# Square-root collapse of a pinching line

## Statement

**Conventions.** Intensity $I$ is measured in units of the clear-area intensity, so $I$ and the threshold $T$ are dimensionless. Metal is printed where $I<T$. The coordinate $x$ runs across the line at wafer scale. The profile is smooth and symmetric about a dark centre:

$$I(x)=I_m+\frac{C}{2}x^2+\frac{Q}{24}x^4+\dots,\qquad C>0 .$$

Write $\delta=T-I_m>0$ for the threshold excess. To leading order as $\delta\to0$, the printed width and its sensitivity are

$$w=\sqrt{\frac{8\delta}{C}},\qquad \frac{dw}{dT}=\frac{4}{Cw}.$$

The width vanishes as $T$ falls to $I_m$, while the sensitivity diverges as $1/w$.

**Regimes.** For the profile cut off after the quartic term, one number governs the shape correction:

$$s=\frac{Q\delta}{C^2}.$$

| Regime | Width with leading correction |
|---|---|
| $s\to0$: small $\delta$, small $Q$ or large $C$ | $\sqrt{8\delta/C}\,\left(1-s/12\right)$ |
| $s\to\infty$, $Q>0$: large $\delta$, large $Q$ or small $C$ | $2(24\delta/Q)^{1/4}\left(1-\sqrt{3/(8s)}\right)$ |

The two leading laws meet at $s=6$. With the other two parameters fixed, the crossovers are

$$\delta_\times=\frac{6C^2}{Q},\qquad C_\times=\sqrt{\frac{Q\delta}{6}},\qquad Q_\times=\frac{6C^2}{\delta}.$$

## Dimensional analysis

Intensity and length can be rescaled independently. Under $I\to\alpha I$ and $x\to\beta x$, the parameters change as $\delta\to\alpha\delta$, $C\to\alpha C/\beta^2$ and $Q\to\alpha Q/\beta^4$. A width must therefore have the form

$$w=\sqrt{\frac{\delta}{C}}\;F\!\left(\frac{Q\delta}{C^2}\right).$$

For $Q=0$ this fixes the square root, and the parabola supplies $F(0)=\sqrt8$.

## Proof of the width laws

The edge lies at $x=w/2$, where $I=T$. For the parabola this gives $\delta=Cw^2/8$, hence the stated width. Differentiation at fixed $I_m$ and $C$ gives $1=(Cw/4)\,dw/dT$, hence the stated sensitivity.

With the quartic term, $\delta=Cx^2/2+Qx^4/24$. The root that joins the parabola's edge as $Q\to0$ is

$$w^2=\frac{16\delta}{C\left(1+\sqrt{1+2s/3}\right)} .$$

For small $s$, $\sqrt{1+2s/3}=1+s/3+O(s^2)$. Thus $w^2=(8\delta/C)(1-s/6+O(s^2))$, and its square root gives the first row of the table.

For large $s$, set $z=s^{-1/2}$. The same root reads

$$w=2\left(\frac{24\delta}{Q}\right)^{1/4}\left[\frac{\sqrt{2/3}}{z+\sqrt{z^2+2/3}}\right]^{1/2},$$

and expansion to first order in $z$ gives the second row. Equating the leading widths gives $s=6$.

Equating the leading widths locates the crossing of the two straight lines in the plot, which shows the scaled width $w\sqrt{Q/C}$ against $s$ on logarithmic axes; at fixed $C$ and $Q>0$ this is the width against the threshold excess. The root for the quartic profile follows the square-root law at small $s$ and bends over to the fourth-root law at large $s$. It stays below both, and at the crossing it is 0.786 times their common value.

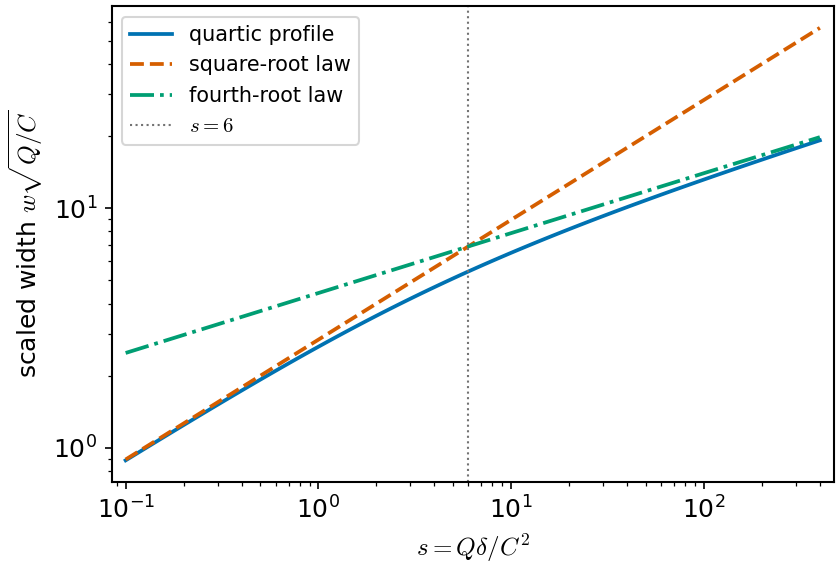

Differentiating the edge condition also gives

$$\frac{dw}{dT}=\frac{4}{Cw}\,\frac{1}{1+Qw^2/(24C)} .$$

The last factor tends to 1 as $w\to0$, so the quartic term leaves the divergence intact. For $Q>0$ the two terms in its denominator are equal at $w^2=24C/Q$.

## Small and large threshold shifts

Let the threshold change by $t$ at fixed image. For the parabola,

$$\frac{w(T+t)}{w(T)}=\sqrt{1+\frac{t}{\delta}},\qquad t\ge-\delta .$$

- For $t/\delta\to0$, the ratio is $1+t/(2\delta)-t^2/(8\delta^2)+\dots$.
- For $t/\delta\to\infty$, it is $\sqrt{t/\delta}\,\left(1+\delta/(2t)+\dots\right)$.
- The leading terms, $1$ and $\sqrt{t/\delta}$, meet at $t=\delta$.

The line closes at $t=-\delta=-Cw^2/8$. The tangent at $t=0$ reaches zero width at $t=-2\delta$. Linear extrapolation therefore overstates the closing margin by a factor of two.

## ArF immersion neck

**Model.** An opaque line of mask width $d$ separates two clear areas of unlimited extent. It is long enough for the image to depend on $x$ alone. The mask is thin, illumination is coherent and at normal incidence, and the scalar image is in focus and free of aberrations. The pupil passes spatial angular frequencies up to $k=2\pi\,\mathrm{NA}/\lambda$, with $\lambda$ the vacuum wavelength.

Set $u=kd/2$. Subtracting the filtered opaque line from the clear field gives the amplitude

$$A(x)=1-\frac{2}{\pi}\int_0^1\frac{\sin(pu)\cos(pkx)}{p}\,dp .$$

Its central value is $A_0=1-(2/\pi)\,\mathrm{Si}(u)$, where $\mathrm{Si}(u)=\int_0^u(\sin v/v)\,dv$. Define

$$S=\frac{\sin u}{u},\qquad g=\int_0^1p\sin(pu)\,dp=\frac{\sin u-u\cos u}{u^2},\qquad J=\int_0^1p^3\sin(pu)\,dp .$$

Expanding the cosine and squaring the amplitude gives

$$I_m=A_0^2,\qquad C=\frac{4k^2}{\pi}A_0g,\qquad Q=k^4\left(\frac{24g^2}{\pi^2}-\frac{4A_0J}{\pi}\right).$$

**Mask width and optical resolution.** At fixed $T$ and $u$, $w$ scales as $1/k=\lambda/(2\pi\,\mathrm{NA})$. The centre reaches threshold at $u=u_p$, where $A_0(u_p)=\sqrt T$. Let $e=u-u_p$. As $e\to0^+$,

$$(kw)^2=\frac{8S}{g}\,e\left[1+be+O(e^2)\right],\qquad b=-\frac{g}{2S}-\frac{g'}{g}+\frac{JS}{6g^2},$$

with all coefficients taken at $u_p$ and $g'=dg/du$. This covers changes of $d$, NA and $\lambda$, since all three enter through $u=kd/2$.

*Proof.* Let $y=kw/2$. Since $d\,\mathrm{Si}/du=S$ and $dS/du=-g$, the edge condition $A=\sqrt T$ becomes, through order $e^2$,

$$Se-\frac{g}{2}e^2=\frac{g+g'e}{2}y^2-\frac{J}{24}y^4 .$$

Inserting $y^2=(2S/g)e(1+be)$ and matching the terms in $e^2$ gives $b$. ∎

At the other end, $A_0$ falls to zero at $u=u_0$, where $\mathrm{Si}(u_0)=\pi/2$. There $C\to0$ while $Q\to24k^4g^2/\pi^2>0$, so $s\to\infty$ and the quartic profile enters its fourth-root regime.

**Numbers.** Take $\lambda=$ 193 nm, $\mathrm{NA}=$ 1.35 and an assumed threshold $T=$ 0.3. Then $k=$ 0.0439 nm⁻¹. The results below belong to this model.

- Pinch-off occurs at mask width $d_p=2u_p/k=$ 33.3 nm.
- The correction coefficient is $b=$ −0.953. Its term $|b|e$ reaches 1 at $d-d_p=$ 47.7 nm, which sets the crossover scale of the expansion in mask width.
- The quartic-profile crossover $s=6$ lies at $d=$ 61.2 nm, and $C$ vanishes at $d=$ 87.7 nm.

| $d$ (nm) | $\delta$ | $C$ (nm⁻²) | $\sqrt{8\delta/C}$ (nm) | $w$ from full $A(x)$ (nm) | $4/(Cw)$ (nm) |
|---|---|---|---|---|---|
| 34 | 0.00963 | 3.12 × 10⁻⁴ | 15.7 | 15.7 | 816 |
| 36 | 0.0363 | 3.13 × 10⁻⁴ | 30.5 | 30.3 | 420 |
| 40 | 0.0848 | 3.09 × 10⁻⁴ | 46.8 | 46.0 | 276 |

The last column uses the square-root width and is the width change per unit threshold.

For the 34 nm mask line, lowering $T$ by 0.005 reduces the square-root width to 10.9 nm, whereas the tangent predicts 11.6 nm. Closure requires a reduction of 0.00963, and the tangent would place it at 0.0193.